# Change-point error when successive readings are correlated

**Result.** Readings are independent and normal with standard deviation $s$. The mean steps by $D$ at an unknown time, both levels and $s$ are known, and the record extends far on both sides. As $\delta = D/s \to 0$, the maximum-likelihood change time $\hat\tau$ satisfies

$$\operatorname{Var}(\hat\tau)\;\simeq\;26\left(\frac{s}{D}\right)^4$$

in squared sampling intervals.

**Assumption examined.** Independence of the readings. With correlated readings the factor 26 becomes $26\lambda^2$, where $\lambda$ is the long-run variance ratio defined below.

## 1. Set-up

- Readings: $x_i=\mu_0+e_i$ for $i\le\tau$ and $x_i=\mu_0+D+e_i$ for $i>\tau$, with $D>0$. A downward step follows by reflection.
- Noise: $e_i$ is stationary, normal, with mean zero and variance $s^2$. Its autocorrelation at lag $j$ is $\rho_j$. Independence means $\rho_j=0$ for $j\ge1$.
- Convention: $s$ is the standard deviation of a single reading, correlated or not.
- Estimator: $\hat\tau$ maximises the log-likelihood written for independent readings. Section 5 replaces it by the likelihood with the correct correlations.

Compare the candidate $\tau+k$ with the true $\tau$. For $k>0$ the readings $\tau+1,\dots,\tau+k$ are assigned to the old level. Each one changes the log-likelihood by

$$\frac{e_i^2-(e_i+D)^2}{2s^2}=-\delta\,\frac{e_i}{s}-\frac{\delta^2}{2}.$$

For $k<0$ the sign of the noise term flips and the drift term stays. Hence

$$\Lambda(k)=\delta N_k-\tfrac12\delta^2|k|,$$

where $N_k$ is, up to sign, the sum of $|k|$ successive values of $e_i/s$. The estimate is $\hat\tau=\tau+\arg\max_k\Lambda(k)$.

## 2. Where independence enters

The drift $-\delta^2|k|/2$ comes from the means alone, so correlation leaves it unchanged. Independence enters through the variance of the noise sum. For $k>0$,

$$\operatorname{Var}(N_k)=k+2\sum_{j=1}^{k-1}(k-j)\rho_j .$$

With independence this is $k$. With $\sum_j|\rho_j|<\infty$ it grows as

$$\operatorname{Var}(N_k)\simeq\lambda k,\qquad \lambda=1+2\sum_{j=1}^{\infty}\rho_j .$$

Take $\lambda>0$, and hold the correlations fixed as $\delta\to0$.

Independence is used a second time, between the two sides of the change. The covariance of the noise sums over $n$ readings on each side is at most $\sum_{m=1}^{2n}m|\rho_m|$ in magnitude. Summability makes this $o(n)$, while each variance grows as $\lambda n$. The two sides therefore become independent in the limit.

So one number, $\lambda$, carries the whole effect at leading order.

## 3. The limit with correlation kept

**Scaling.** Put $k=\lambda v/\delta^2$. On this scale $\delta N_k$ tends to $\lambda W(v)$, with $W$ a two-sided standard Brownian motion, and

$$\Lambda\;\to\;\lambda\left[W(v)-\tfrac12|v|\right].$$

The prefactor $\lambda$ does not move the position of the maximum. If $V$ is the maximiser of the bracket, then

$$\hat\tau-\tau\simeq\frac{\lambda}{\delta^2}\,V .$$

**Second moments converge too.** Over any block of $n$ readings the sixth moment of the normal noise sum is at most $Cn^3$. Móricz's maximal inequality gives the same order for the largest partial sum in the block. A maximiser with $n\le|k|<2n$ needs noise of at least $\delta^2n/2$, so its probability is at most

$$\frac{C'\delta^6n^3}{(\delta^2n)^6}=\frac{C'}{(\delta^2n)^3}.$$

Summing over doubled blocks bounds the tail of $\delta^2|\hat\tau-\tau|$ beyond $t$ by a constant times $t^{-3}$. This makes its square uniformly integrable.

**Variance of $V$.**

1. On one side, let $M$ be the maximum of $W(v)-v/2$ over $v\ge0$, and $T$ its time. Then $P(M>x)=e^{-x}$.
2. Given $M=x$, $T$ has the law of the first passage to $x$, conditioned on $x$ being reached. The conditioning reverses the drift to $+1/2$.
3. This first-passage time has the transform
$$E\left[e^{-pT}\mid M=x\right]=\exp\left[x\left(\tfrac12-\sqrt{\tfrac14+2p}\right)\right].$$
Derivatives of its logarithm at $p=0$ give mean $2x$ and variance $8x$. Hence $E[T^2\mid M=x]=8x+4x^2$.
4. This side holds the overall maximum if the other side's maximum is below $x$, which has probability $1-e^{-x}$.
5. By symmetry $E[V]=0$, and both sides contribute equally:

$$\operatorname{Var}(V)=2\int_0^\infty e^{-x}(1-e^{-x})(8x+4x^2)\,dx=2(6+7)=26 .$$

**Therefore**

$$\boxed{\operatorname{Var}(\hat\tau)\simeq 26\,\lambda^2\left(\frac{s}{D}\right)^4}$$

Setting $\lambda=1$ recovers the result for independent readings. The record length does not appear, provided the distance from the change to either end, multiplied by $\delta^2$, tends to infinity.

## 4. The first correction

Let $r=\sum_{j\ge1}\rho_j$. Then $\lambda^2=(1+2r)^2=1+4r+4r^2$, so the term linear in the correlations is

$$\Delta\operatorname{Var}(\hat\tau)\simeq104\left(\frac{s}{D}\right)^4\sum_{j\ge1}\rho_j .$$

Positive correlation sum: larger error. Negative sum: smaller error, to first order.

**First-order autoregression.** Let $\rho_j=\phi^j$ with $|\phi|<1$. The sums give

$$\operatorname{Var}(N_k)=\lambda k-\frac{2\phi(1-\phi^k)}{(1-\phi)^2},\qquad \lambda=\frac{1+\phi}{1-\phi},$$

$$\lambda^2=1+4\phi+8\phi^2+\dots$$

To first order the relative increase in variance is $4\phi$. The root-mean-square error grows by the factor $\lambda$, which is $1+2\phi$ to first order.

Truncating $\lambda^2$ to $1+4\phi$ is the step illustrated here, with both forms of the limiting variance factor plotted against $\phi$ for the first-order autoregression; the factor does not depend on $D/s$. The two curves touch at $\phi=0$, and on either side the linear form lies below the full one. It therefore understates the increase for positive $\phi$ and overstates the reduction for negative $\phi$.

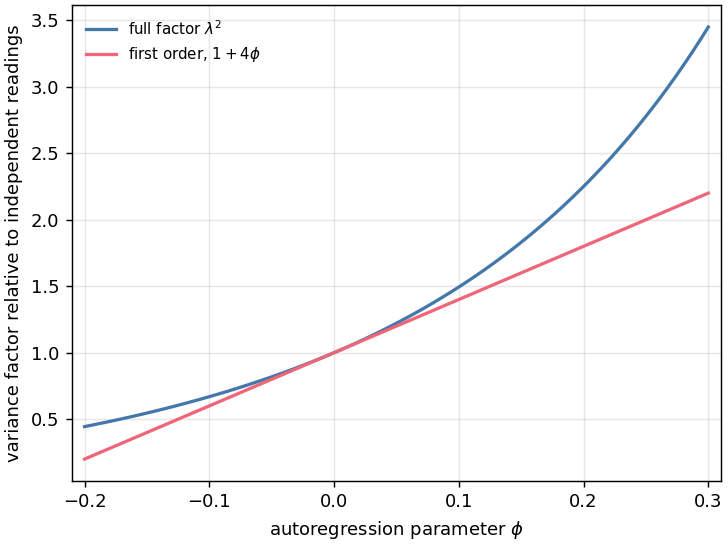

## 5. Does the correct likelihood remove the correction?

Suppose $\phi$ is known and the likelihood uses it. Form the innovations

$$z_i=(x_i-\mu_0)-\phi(x_{i-1}-\mu_0),$$

which have independent noise of variance $s^2(1-\phi^2)$.

Under a change at $t$, the mean of $z_i$ is 0 up to $i=t$, then $D$ once, then $(1-\phi)D$. Between the candidates $\tau$ and $\tau+k$, with $k>0$, the means differ by:

- $D$ at one place,
- $(1-\phi)D$ at $k-1$ places,
- $-\phi D$ at one place.

The log-likelihood difference is normal with mean $-Q_k/2$ and variance $Q_k$, where

$$Q_k=\delta^2\,\frac{1+\phi^2+(k-1)(1-\phi)^2}{1-\phi^2}\simeq\frac{\delta^2k}{\lambda}.$$

The end terms are single innovations multiplied by $\delta$. Their largest value over $O(\delta^{-2})$ candidates tends to zero. The problem is thus the independent one with $\delta^2$ replaced by $\delta^2/\lambda$. The tail bound carries over, because the noise difference between two candidates has variance at most a constant times $\delta^2$ times their separation. The limit is

$$\operatorname{Var}(\hat\tau)\simeq\frac{26}{(\delta^2/\lambda)^2}=26\,\lambda^2\left(\frac{s}{D}\right)^4 .$$

Same variance as before. For this noise model, putting the correct $\phi$ into the likelihood gains nothing at leading order. 

## 6. Size for the slurry change

**Setting.** One Cu line resistance reading per wafer, in polishing order. A slurry change shifts the mean by 0.4 standard deviations. The sampling interval is one wafer. The variances and root-mean-square errors of the change time below are the limiting formulas evaluated at this $\delta$.

**Independent readings.** The variance is 1020 wafers², a root-mean-square error of 31.9 wafers.

**Correlated readings.** Take a first-order autoregression with an assumed $\phi=$ 0.1.

- Long-run variance ratio: $\lambda=$ 1.22.
- First correction: $+$406 wafers², or 40 percent.
- Full correction: $+$502 wafers², or 49.4 percent.
- Root-mean-square error: 39.0 wafers.

The linear term supplies 81 percent of the full correction.

**Check on the lag scale.** At $k=$ 40 wafers, within two wafers of the error just found, $\operatorname{Var}(N_k)$ lies below $\lambda k$ by 0.505 percent.

Other assumed values of $\phi$, same step:

| $\phi$ | $\lambda$ | linear change in variance (%) | full change in variance (%) | r.m.s. error (wafers) |
|---|---|---|---|---|
| −0.1 | 0.818 | −40 | −33.1 | 26.1 |
| 0.05 | 1.11 | 20 | 22.2 | 35.2 |
| 0.2 | 1.50 | 80 | 125 | 47.8 |

**How small must $\phi$ be?** For a variance increase of 10 percent, solve $\lambda^2=1+q$ with $q$ the fractional increase:

$$\phi=\frac{\sqrt{1+q}-1}{\sqrt{1+q}+1}.$$

This gives $\phi=$ 0.0238. For $n$ independent normal readings, the sample lag-one autocorrelation has a standard error tending to $1/\sqrt n$. That standard error equals this $\phi$ at $n\approx$ 1760 wafers.

## 7. Lag one does not settle the matter

The correction depends on the sum of the autocorrelations, not on the first of them.

Model: a fraction $w$ of the resistance variance is a slow first-order autoregression with parameter $\psi$. The rest is independent from wafer to wafer. Then

$$\rho_j=w\psi^j\quad(j\ge1),\qquad \lambda=1+\frac{2w\psi}{1-\psi}.$$

With assumed values $w=$ 0.1 and $\psi=$ 0.8:

- Lag-one autocorrelation: 0.0800, below the 0.1 of Section 6.
- Long-run variance ratio: 1.80, above the 1.22 of Section 6.
- Variance factor: $\lambda^2=$ 3.24.
- Root-mean-square error from the limiting formula: 57.4 wafers.

The smaller lag-one value goes with the larger error. The quantity to estimate from a stable stretch of the record is therefore $\lambda$, that is, the growth rate of the variance of summed readings divided by $s^2$.

## 8. Summary

- Independence fixes the variance of the noise sums and separates the two sides of the change. The second property survives summable correlations in the limit.
- The first becomes $\operatorname{Var}(N_k)\simeq\lambda k$, and the variance of the change time is multiplied by $\lambda^2$.
- First correction: $104\,(s/D)^4\sum_{j\ge1}\rho_j$.
- Premises kept throughout: normal stationary noise, known levels, a small step, summable correlations with $\lambda>0$, and a long record on both sides.